# Three stopping tests for a residual in a nonorthogonal basis

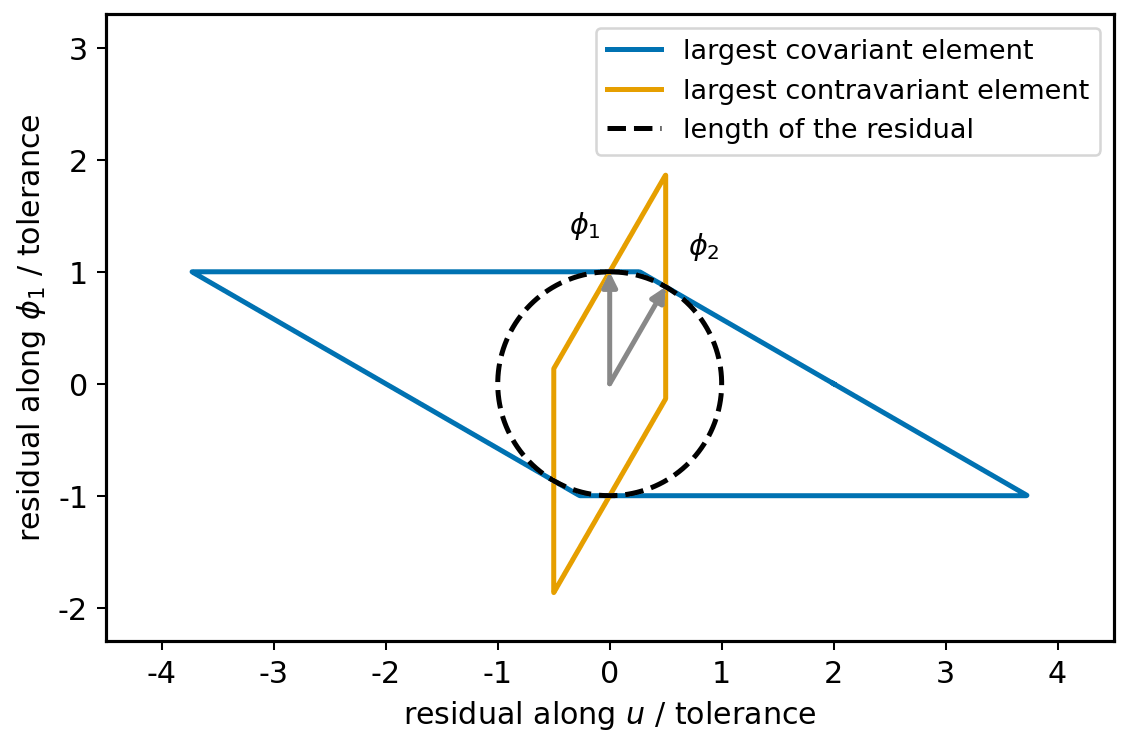

**Exercise**

A coupled-cluster iteration uses two real, normalized virtual functions, $\phi_1$ and $\phi_2$, that are not orthogonal. With the occupied index held fixed, the singles residual is a vector $r$ in their plane. The unit vector $u$ lies in this plane, perpendicular to $\phi_1$.

The program delivers the covariant elements $R_i=\langle\phi_i|r\rangle$. The contravariant elements are the coefficients in $r=R^1\phi_1+R^2\phi_2$. Three stopping tests compare the largest $|R_i|$, the largest $|R^i|$, or the length $\lVert r\rVert$ with the same tolerance $\tau$. Each test passes the residuals inside its outline.

1. Choose a test for each job, leaving $\tau$ unchanged.
   - **Early alarm:** a failure must prove that $\lVert r\rVert>\tau$. If several tests qualify, take the one needing the least extra work.
   - **Watch on $u$:** a pass must bound the component along $u$ as tightly as possible.
   - **Final check:** a pass must keep the error in the worst direction as small as possible.
2. Divide the tolerance of each element test by the smallest factor that makes a pass guarantee $\lVert r\rVert\le\tau$. Which tightened test then accepts the longer residual purely along $u$? Which does so purely along $\phi_1$?

**Solution**

**1. Early alarm.** A failure proves $\lVert r\rVert>\tau$ only if the test's outline encloses the whole dashed circle. Blue does, touching the circle at the tips of both arrows. Orange cuts through it, so it fails some residuals that are short enough. The length test also qualifies, but computing it from the $R_i$ requires the inverse overlap matrix or an orthonormal basis. The covariant test uses the delivered numbers directly, so it gets this job.

**Watch on $u$.** Compare the horizontal extents of the complete outlines. The vertical orange sides give the tightest bound, half that of the circle. Blue lets the $u$ component reach about $3.7\tau$ at its far corners. The contravariant test wins.

**Final check.** Now the farthest point from the origin counts. Both parallelograms have corners outside the circle, so the length test wins.

**2.** The required factors are the distances from the origin to the farthest corners. By eye they are about 3.8 for blue and 1.9 for orange. A guarantee needs more exact values, and the arrows supply them: the tip of $\phi_2$ lies at half a unit along $u$, so $\sin\theta=1/2$ and the angle between the functions is $\theta=30^\circ$.

At blue's far corners, the covariant elements have equal size and opposite signs. The residual therefore points along $\pm(\phi_1-\phi_2)$, a direction whose overlap with either function has magnitude only $\sin(\theta/2)$. At orange's far corners, the residual is $\pm\tau(\phi_1+\phi_2)$. The factors are

$$
k_{\text{blue}}=\frac{1}{\sin15^\circ}=3.86,\qquad
k_{\text{orange}}=2\cos15^\circ=1.93 .
$$

Next, find where each original outline crosses the axes through the origin, and divide by its factor:

| Residual purely along | Tightened covariant test accepts up to | Tightened contravariant test accepts up to |
|---|---|---|
| $u$ | $2/3.86=0.52\,\tau$ | $0.5/1.93=0.26\,\tau$ |
| $\phi_1$ | $1/3.86=0.26\,\tau$ | $1/1.93=0.52\,\tau$ |

The covariant test accepts the longer residual along $u$, and the contravariant test does so along $\phi_1$. Both now give the same length guarantee, but they spend their unnecessary strictness in different directions.

The exchange has a geometric cause. Each outline is a rhombus, and the two have the same angles. Orange is blue reduced by $\sin\theta$ and turned through a right angle. Blue is loosest for the difference of the two functions, orange for their sum. Once the sizes are matched, only the quarter turn remains.

As $\theta$ becomes small, the factors behave differently: $1/\sin(\theta/2)$ grows without bound, while $2\cos(\theta/2)$ approaches 2. For two nearly parallel functions, a covariant test can therefore remain a reliable alarm while becoming a very weak certificate of convergence.